# What would make a missing sulfur atom magnetic?

Remove a neutral sulfur atom from a single layer of MoS₂, and two electrons remain, shared by three molybdenum orbitals. Their spins can pair (singlet, no magnetic moment) or align (triplet, magnetic). The figure shows the lowest energy of each kind in a small model with rough parameter values.

Three quantities compete. Hopping $t$ lets electrons move between orbitals. The exchange integral $K$ favours aligned spins. $U-V$ is the extra repulsion when both electrons sit on the same orbital instead of two different ones.

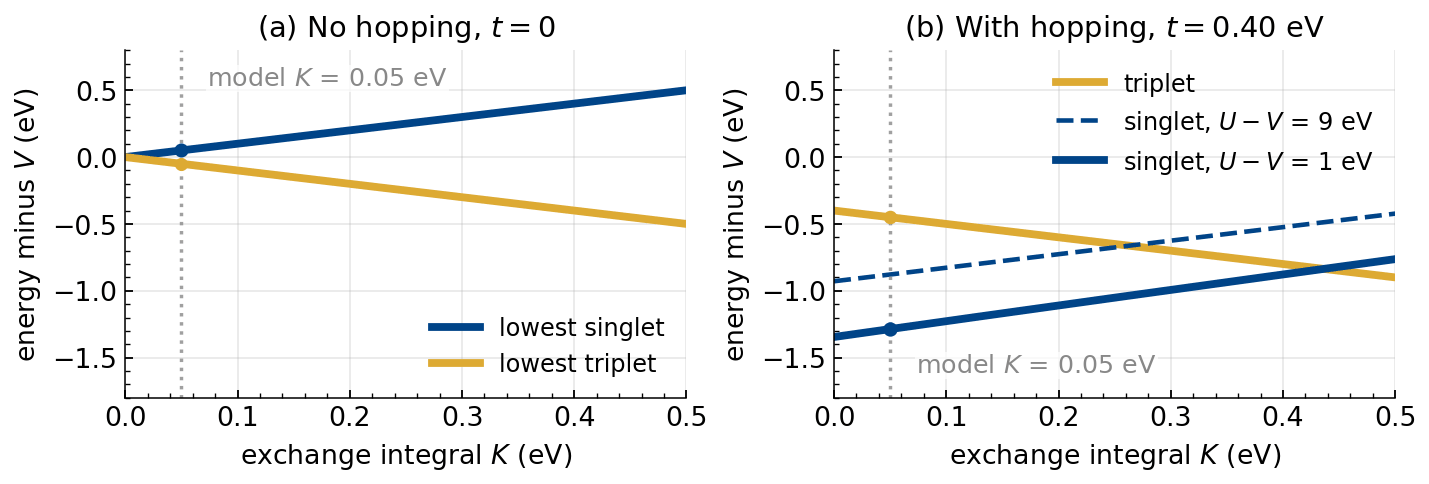

**Question.** Start at the blue dot in panel (b), where $K=0.05$ eV and $U-V=1$ eV. Keep $t=0.40$ eV. Which change makes the triplet the lowest state?

- **A.** Double $K$ to 0.10 eV.
- **B.** Raise $U-V$ to 9 eV.
- **C.** Raise $K$ to 0.30 eV.
- **D.** Raise $K$ to 0.30 eV and $U-V$ to 9 eV.

**Answer: D.** Go up from $K=0.30$ eV in panel (b). The yellow line has already passed below the dashed blue line, though only just.

**Why not A?** In panel (a), without hopping, exchange separates the two states by $2K$, which is 0.1 eV at the dotted line. That small amount decides the order there. In panel (b) the singlet starts about 0.8 eV below the triplet, and doubling $K$ removes only about 0.1 eV of this lead.

**Why not B?** Move from the solid to the dashed blue line at the dotted line. Eight extra electronvolts of repulsion raise the singlet by only about 0.4 eV, because the electrons largely avoid sharing an orbital. The triplet does not move at all: electrons with aligned spins never share one. The singlet stays lowest.

**Why not C?** At $K=0.30$ eV the solid blue line is still about 0.3 eV below the yellow one. Exchange alone can win, but only further to the right, where these two lines cross.

**The scale.** Even when repulsion keeps the electrons fully apart, they can still hop into the empty third orbital. This lowers the singlet by $2t$ but the triplet by only $t$. Exchange must make up the difference, so it needs $2K>t$, or

$$K>\frac{0.40\ \text{eV}}{2}=0.20\ \text{eV}.$$

That is four times the model's $K$, and it is the limit for infinitely strong repulsion. Below it, no amount of the repulsion $U-V$ aligns the spins in this model. An exchange of 0.05 eV therefore decides everything when hopping is absent, and is a small correction when $t=0.40$ eV.